# Reading a vibration limit from a plate thickness

> *I have a 1 mm germanium plate and need at least 1% of the X-rays in the forward beam at the Bragg angle. The chart has picometres on one axis and millimetres on the other. How do I find out how warm the plate may get?*

Treat the solid curve as a conversion table: a thickness you measure with a micrometer goes in, and the largest tolerable atomic vibration comes out. The curves are calculated for a perfect crystal with its (220) planes normal to the surface, lit by a plane wave of Cu Kα₁ radiation. σ means the electric field is normal to the plane of the two beams, π that it lies in that plane.

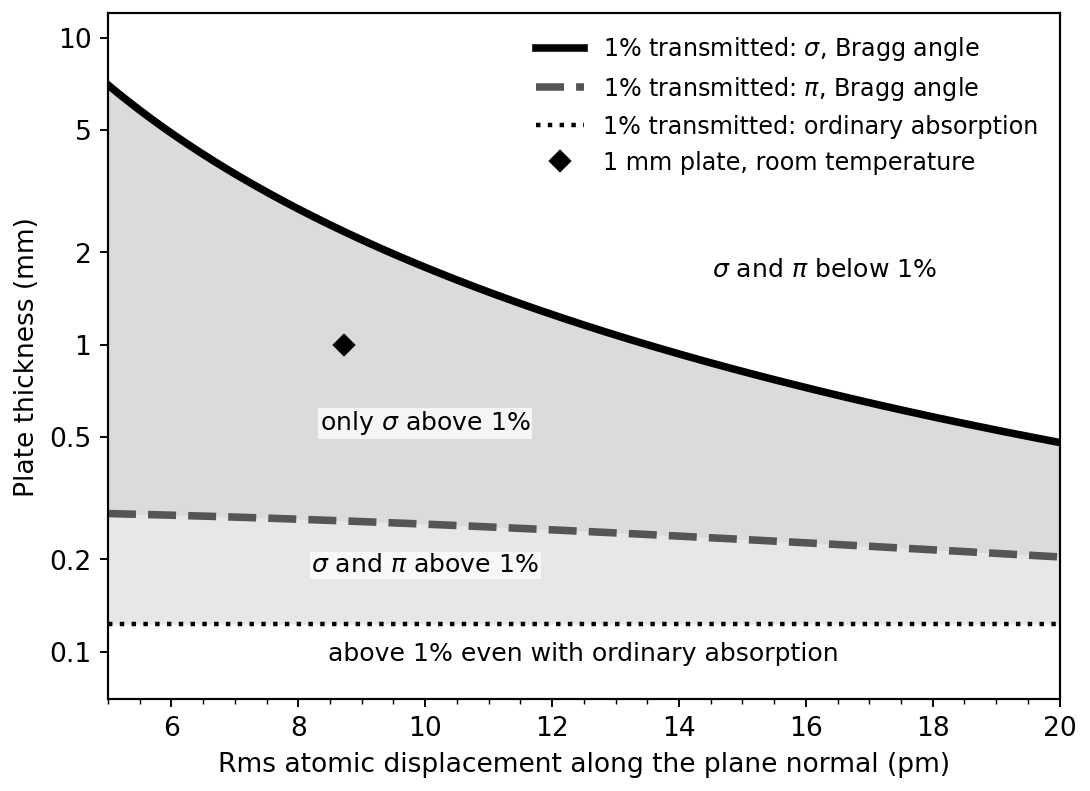

Start at the diamond, your plate at room temperature. Heating leaves the thickness practically unchanged but makes the atoms swing further, so move horizontally to the right until you hit the solid curve. Read the displacement there, divide it by the diamond's, and square the ratio. You should get about 2.4.

The square turns this into a temperature. Near and above room temperature, the mean square displacement $u^2$ in germanium grows roughly in proportion to absolute temperature. From 295 K, the limit is therefore about $2.4 \times 295 \approx 700$ K.

**Why can millimetres tell you about picometres?** The wave that survives is a standing wave whose σ field vanishes on the atomic planes. Close to a plane its intensity grows as the square of the distance, so vibrating atoms absorb in proportion to $u^2$. A fixed 1% allows a fixed product of absorption and thickness $t$, hence

$$t\,u^2 \approx \text{constant}.$$

Test it on the solid curve: go from 5 to 10 pm and compare the two thicknesses. Doubling the vibration costs you nearly a factor of four. Read the other way, this is forgiving: a 10% error in thickness shifts the displacement limit by only about 5%.

**Does your beam's polarisation matter?** Very much. Drop straight down from the diamond to the dashed curve: that is the thickest plate that would pass 1% of π at room temperature. Now follow the dashed curve left, towards less vibration. It hardly rises, so cooling won't rescue π in your plate. Its two beams have fields that aren't parallel, and about 30% of the intensity remains on the planes even if the atoms sit still. For π, you need a thinner plate; for σ, a colder one helps a great deal.

So orient the source for σ, and count the 1% against the σ part of the beam only. I'd stay well below 700 K: the model leaves out some weaker absorption and scattering, and the plate must stay free of strain while hot. The beam's combined spread in angle and wavelength must also correspond to well under 10 µrad, which a bare copper tube doesn't deliver.